**The line under comment.** Light with a uniform vector amplitude $\mathbf A$ lifts an electron from the orbital $\psi$ into the plane wave $e^{i\mathbf k\cdot\mathbf r}$ of kinetic energy $E$. Per solid angle, at fixed $E$,

$$I(\mathbf k)\propto|\mathbf A\cdot\mathbf k|^2\,|\tilde\psi(\mathbf k)|^2,\qquad k=\sqrt{2mE}/\hbar,\qquad \tilde\psi(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\psi\,d^3r .$$

For a planar π orbital built from $\phi\propto z\,e^{-\zeta r}$ at sites $\mathbf R_j$, with $z$ along the surface normal,

$$\tilde\psi\propto\frac{k_z}{(\zeta^2+k^2)^3}\sum_j c_j e^{-i\mathbf k\cdot\mathbf R_j}.$$

**"Proportional to": what is hidden?** On the sphere the denominator is constant, so $\zeta$ does not affect the shape of the map. Comparing energies requires a density-of-states factor $k$. Intensity per area of the $(k_x,k_y)$ plane requires division by $kk_z$, since $dk_x\,dk_y=kk_z\,d\Omega$.

**Dimensions.** Stretching all lengths by $\lambda$ sends $k\to k/\lambda$ and $E\to E/\lambda^2$. For a given level, number of sites and direction of $\mathbf A$, the shape of the map depends on $kd$, where $d$ is the site spacing; its strength at different energies depends on $k/\zeta$ as well.

**The model.** For PTCDA lying flat on Ag(110), take an assumed Hückel chain along $x$: $N=$ 10 sites, $d=$ 0.14 nm, $\zeta=$ 30 nm⁻¹, one electron per site. The LUMO is assumed to be filled by the metal. All numbers are the model's. With $M=N+1$ and $\alpha_n=n\pi/M$, $c_j=\sqrt{2/M}\,\sin(j\alpha_n)$, and a geometric sum gives

$$G_n=\Big|\sum_j c_je^{-ijx}\Big|^2=\frac{\sin^2\alpha_n\,[1-(-1)^n\cos Mx]}{M(\cos x-\cos\alpha_n)^2},\qquad x=k_xd .$$

At the lobe $k_x=\kappa_n=\alpha_n/d$ the limit is $G_n=M/2$.

**Long and short chains.** For even $N$, the LUMO factor at the HOMO lobe, relative to $M/2$, is

$$r=\frac{\cot^2(\pi/2M)}{M^2}=\frac{4}{\pi^2}-\frac{2}{3M^2}+\dots$$

Here $r=$ 0.400. The lobe separation $\pi/(Md)$ shrinks with chain length, but $r$ tends to a constant. The two terms would match at $M=\pi/\sqrt6$, below the shortest even chain, $M=3$, where $r=1/3$.

The HOMO and LUMO factors, $G_5$ and $G_6$, are compared along $k_x$, each divided by $M/2$, for $N=$ 10 and $d=$ 0.14 nm. Their main lobes are displaced but overlap strongly: at the HOMO lobe $\kappa_5$, the LUMO curve still stands at $r=$ 0.400.

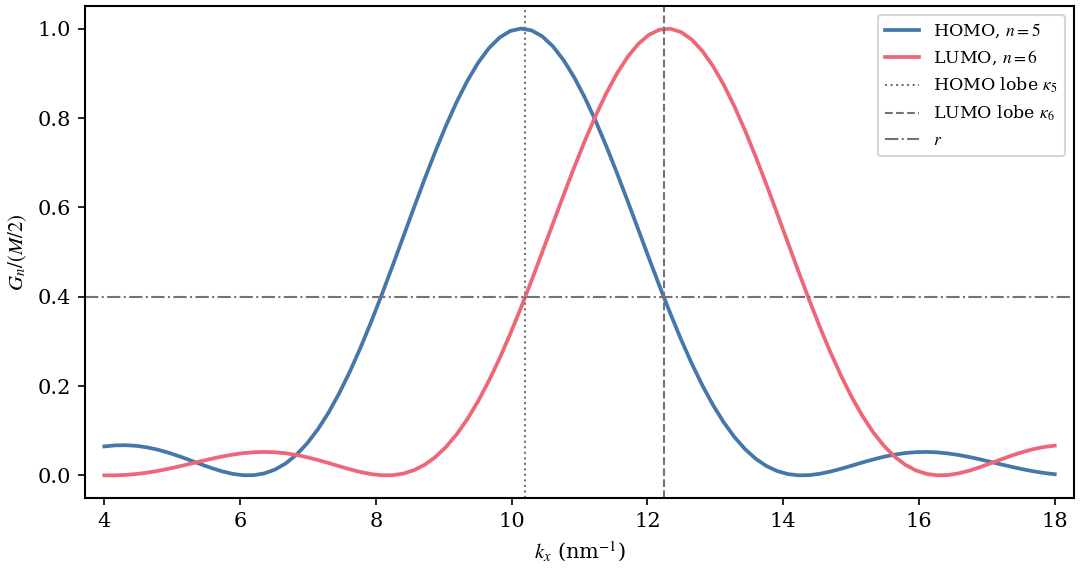

**Low and high energy.** Fix $|\mathbf A|$, $\mathbf A\parallel z$, and follow a lobe at $k_y=0$:

$$J=\frac{k(k^2-\kappa^2)^2}{(\zeta^2+k^2)^6}.$$

With $s=k_z^2=k^2-\kappa^2$, the two ends are

$$J\simeq\frac{\kappa s^2}{(\zeta^2+\kappa^2)^6}\Big[1+s\Big(\frac1{2\kappa^2}-\frac6{\zeta^2+\kappa^2}\Big)\Big],\qquad J\simeq k^{-7}\Big[1-\frac{2\kappa^2+6\zeta^2}{k^2}\Big].$$

The crossover is the maximum. Setting $dJ/dk=0$ gives $7k^4-(5\zeta^2+11\kappa^2)k^2+\kappa^2\zeta^2=0$, whose larger root lies above $\kappa^2$:

- $\kappa\ll\zeta$: $k^2\simeq\frac57\zeta^2+\frac{48}{35}\kappa^2$
- $\kappa\gg\zeta$: $k^2\simeq\frac{11}{7}\kappa^2+\frac{48}{77}\zeta^2$

The leading terms cross at $\kappa/\zeta=\sqrt{5/11}$; both lobes lie below this.

| Level | $\kappa$ (nm⁻¹) | Threshold $\hbar^2\kappa^2/2m$ (eV) | $E$ at maximum (eV) |
|---|---|---|---|
| HOMO | 10.2 | 3.96 | 30.1 |
| LUMO | 12.2 | 5.71 | 32.6 |

**"Circular dichroism vanishes": which premise does it?** Real $\mathbf k$. Then $|\mathbf A^*\cdot\mathbf k|=|\mathbf A\cdot\mathbf k|$, and reversing the helicity changes nothing. Now damp the final state by $e^{\gamma z}$ with $0<\gamma<\zeta$. Integration by parts replaces $\mathbf k$ by $\mathbf k+i\gamma\hat{\mathbf z}$ in both factors. For light along $y$, $\mathbf A_\pm\propto\hat{\mathbf z}\pm i\hat{\mathbf x}$, and at the lobe

$$\frac{I_+-I_-}{I_++I_-}=\frac{2\gamma\kappa}{k^2+\gamma^2}\simeq
\begin{cases}(2\gamma\kappa/k^2)(1-\gamma^2/k^2), & \gamma\ll k\\ (2\kappa/\gamma)(1-k^2/\gamma^2), & k\ll\gamma<\zeta\end{cases}$$

The crossover $\gamma=k$ is the maximum over $\gamma$, of height $\kappa/k$, and is reachable if $k<\zeta$. For assumed $E=$ 30 eV and $\gamma=$ 1 nm⁻¹, the HOMO asymmetry is 0.0259, on the weak-damping side.